\section*{Heating length and mean electron energy at the anode}

\subsection*{1. The balance and its solution}

Let $x$ run from the cathode, $x=0$, to the anode, $x=d$, of a gate oxide. The field has uniform magnitude $F$, and $q>0$ is the elementary charge. An electron starts at an energy $\Phi$ below the oxide conduction edge at the cathode and tunnels elastically. The edge falls by $qFx$, so the electron meets it at the tunnel exit
\begin{equation}
x_t=\frac{\Phi}{qF}.
\end{equation}
We require $x_t<d$, so that the exit lies inside the oxide. Let $W(x)$ be the mean energy above the local conduction edge, with $W(x_t)=0$. The field supplies $qF$ per unit length, and the lattice removes $W/L$ per unit length, with a constant heating length $L$:
\begin{equation}
\frac{dW}{dx}=qF-\frac{W}{L},\qquad x>x_t .
\end{equation}

\textbf{Predict.} At what energy does heating stop, and how does $W$ approach it?

The right side vanishes at $W=qFL$. The shortfall $qFL-W$ obeys $d(qFL-W)/dx=-(qFL-W)/L$, so it decays exponentially from its initial value $qFL$. With the heated path $s=d-x_t$, the energy at the anode is
\begin{equation}
W=qFL\left[1-e^{-s/L}\right],\qquad s=d-\frac{\Phi}{qF}.
\label{eq:W}
\end{equation}

\subsection*{2. Dimensional analysis}

\textbf{Predict.} How many dimensionless groups can be formed from $W$, $qF$, $\Phi$, $d$ and $L$?

Five quantities built from two independent dimensions, energy and length, give three groups:
\begin{equation}
\frac{W}{qFL}=g\!\left(\frac{d}{L},\frac{\Phi}{qFL}\right).
\end{equation}
Multiplying $d$ and $L$ by a factor $\lambda$ while dividing $F$ by $\lambda$, at fixed $\Phi$, therefore leaves $W$ unchanged. The energy balance adds what dimensions cannot supply: the two arguments enter through their difference,
\begin{equation}
\frac{W}{qFL}=1-e^{-u},\qquad u=\frac{s}{L}=\frac{d}{L}-\frac{\Phi}{qFL}.
\end{equation}

\subsection*{3. Short and long heated paths}

\textbf{Predict.} For small $u$, does the first loss term raise or lower the ballistic energy, and does it contain $L$?

Write $E_b=qFs=qFd-\Phi$ for the energy gained without loss. Expanding the exponential gives
\begin{equation}
W=E_b-\frac{E_b^2}{2qFL}+\frac{E_b^3}{6(qFL)^2}-\cdots .
\label{eq:ball}
\end{equation}
The first correction lowers $W$ by the fraction $u/2$. The factor $1/2$ arises because the energy grows linearly along the path, so its path average is half the final value. Integrating $1-t<e^{-t}<1$ from $t=0$ to $u$ also gives bounds for every $u>0$:
\begin{equation}
u-\frac{u^2}{2}<1-e^{-u}<u .
\end{equation}
For large $u$ the result is already in asymptotic form, $W=qFL-qFL\,e^{-u}$. Its correction is exponential, with no series in powers of $1/u$.

\subsection*{4. One parameter at a time}

\textbf{Heating length.} As $L\to\infty$, $W\to E_b$ with the leading correction $-E_b^2/(2qFL)$. As $L\to0$, $W\to qFL$ with the correction $-qFL\,e^{-s/L}$.

\textbf{Thickness.} As $d$ falls to $x_t$, $W$ vanishes as $qF(d-x_t)$, with the correction $-qF(d-x_t)^2/(2L)$. As $d\to\infty$, $W$ saturates at $qFL$, and each further length $L$ of oxide divides the shortfall by $e$.

\textbf{Field, lower end.} The exit reaches the anode at $F_t=\Phi/(qd)$. Put $F=F_t(1+\eta)$. Then $E_b=\Phi\eta$, and $qF\to\Phi/d$ in the denominator of the second term of (\ref{eq:ball}), so that
\begin{equation}
W=\Phi\left[\eta-\frac{d}{2L}\eta^2+O(\eta^3)\right].
\end{equation}

\textbf{Predict.} Does a very strong field drive $W$ to the steady value $qFL$?

\textbf{Field, upper end.} It does not at fixed $d$ and $L$. The exit moves to the cathode, but the heated path cannot exceed $d$, so $u$ tends to $d/L$. Expanding $e^{\Phi/(qFL)}$ gives
\begin{equation}
W=qFL\left(1-e^{-d/L}\right)-\Phi e^{-d/L}-\frac{\Phi^2}{2qFL}e^{-d/L}-\cdots .
\label{eq:highF}
\end{equation}
The leading correction is a constant energy offset.

\textbf{Barrier.} Equation (\ref{eq:highF}) is also the expansion for small $\Phi$, because both limits make $\Phi/(qFL)$ small. As $\Phi$ rises to $qFd$, $E_b$ vanishes and (\ref{eq:ball}) applies.

\subsection*{5. Where the crossovers lie}

\textbf{Predict.} Where do the asymptotes $qFs$ and $qFL$ meet?

They meet at $s=L$, that is $u=1$, where $W=(1-1/e)\,qFL$. Solving $d-\Phi/(qF)=L$ for each parameter in turn gives the crossover values. Those for $F$ and $\Phi$ require $d>L$.

Now take a model oxide with $d=$ 4~nm and $F=$ 10~MV/cm, an assumed barrier $\Phi=$ 3.2~eV and an assumed heating length $L=$ 2~nm. Each row below varies one parameter and holds the other three at these values.

\begin{center}
\begin{tabular}{lll}
Parameter & Crossover & Model value \\ \hline
$d$ & $\Phi/(qF)+L$ & 5.20 nm \\
$L$ & $d-\Phi/(qF)$ & 0.800 nm \\
$F$ & $\Phi/[q(d-L)]$ & 16 MV/cm \\
$\Phi$ & $qF(d-L)$ & 2 eV
\end{tabular}
\end{center}

The crossover has a width. The ballistic formula overestimates $W$ by the fraction $u/(1-e^{-u})-1$, which grows with $u$; the steady formula overestimates it by $1/(1-e^{-u})-1$, which falls with $u$. For a tolerance $\varepsilon$, the two edges $u_b$ and $u_s$ satisfy
\begin{equation}
\frac{u_b}{1-e^{-u_b}}=1+\varepsilon,\qquad u_s=\ln\frac{1+\varepsilon}{\varepsilon}.
\end{equation}
With $\varepsilon=$ 10\%, the edges are $u_b=$ 0.194 and $u_s=$ 2.40. At the model field they correspond to thicknesses of 3.59~nm and 8.00~nm. Between them, neither the ballistic nor the steady formula meets this tolerance.

The full result is compared with the ballistic and steady formulas, all as $W/(qFL)$ against $u$, with the edges $u_b$ and $u_s$ drawn for a tolerance of 10\%. The full curve lies below both asymptotes, following the ballistic one at small $u$ and levelling off towards the steady one at large $u$. The asymptotes meet at $u=1$, between the two edges.

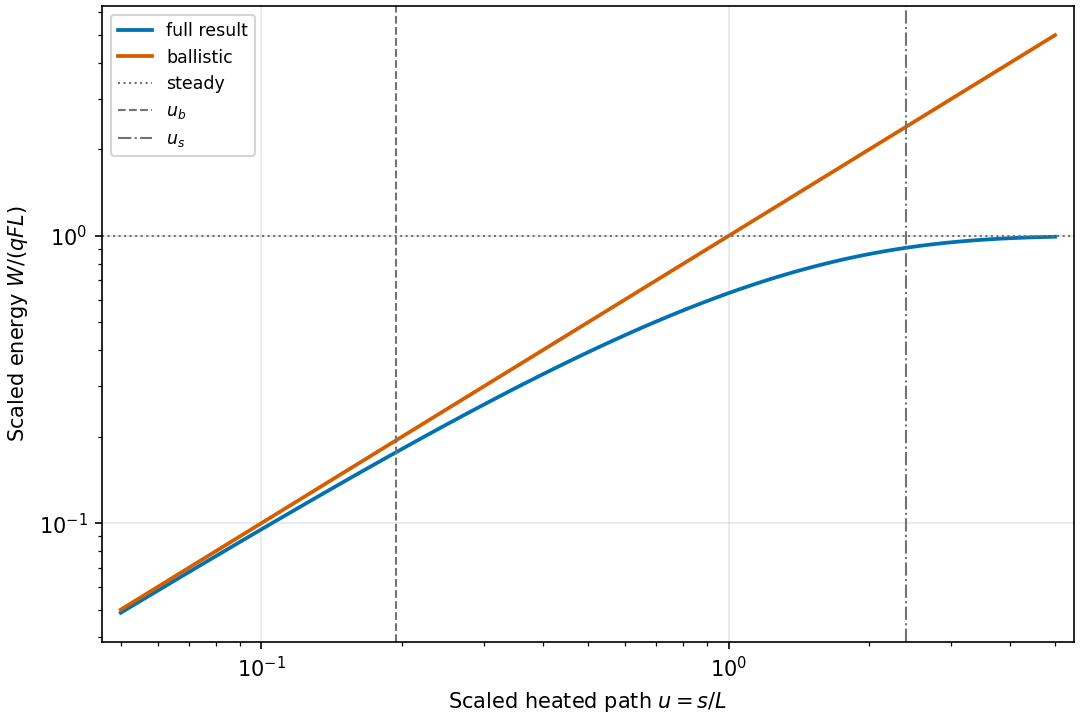

\subsection*{6. Numbers for the model oxide}

\textbf{Predict.} Is the model oxide on the ballistic or the steady side of $u=1$?

The exit lies at $x_t=$ 3.20~nm, which leaves a heated path $s=$ 0.800~nm and $u=$ 0.400. This is the ballistic side. The successive estimates are:
\begin{itemize}
\item ballistic energy $E_b$: 0.800~eV;
\item with the first loss correction: 0.640~eV;
\item full expression: 0.659~eV;
\item steady energy $qFL$: 2~eV.
\end{itemize}
The ballistic formula is too high by 21.3\%, so the oxide lies between the two tolerance edges, on the ballistic side of the crossover.

\textbf{Predict.} Which matters more here, a small fractional change of $L$ or the same fractional change of $F$?

Differentiate (\ref{eq:W}), holding the other parameters fixed:
\begin{equation}
\frac{\partial\ln W}{\partial\ln L}=1-\frac{u}{e^u-1},\qquad
\frac{\partial\ln W}{\partial\ln F}=1+\frac{x_t/L}{e^u-1}.
\end{equation}
The model values are 0.187 and 4.25, so the field matters more. A stronger field both steepens the energy gain and lengthens the heated path by moving the exit towards the cathode. In the ballistic limit $u\to0$, the exponent for $L$ tends to zero as $u/2$; in the steady limit $u\to\infty$, it tends to one.

\textbf{Check yourself.} Keep the field, barrier and heating length, and increase the thickness to the crossover value in the table. What is $W$?

\textbf{Answer.} There $u=1$, so $W=(1-1/e)\,qFL=$ 1.26~eV.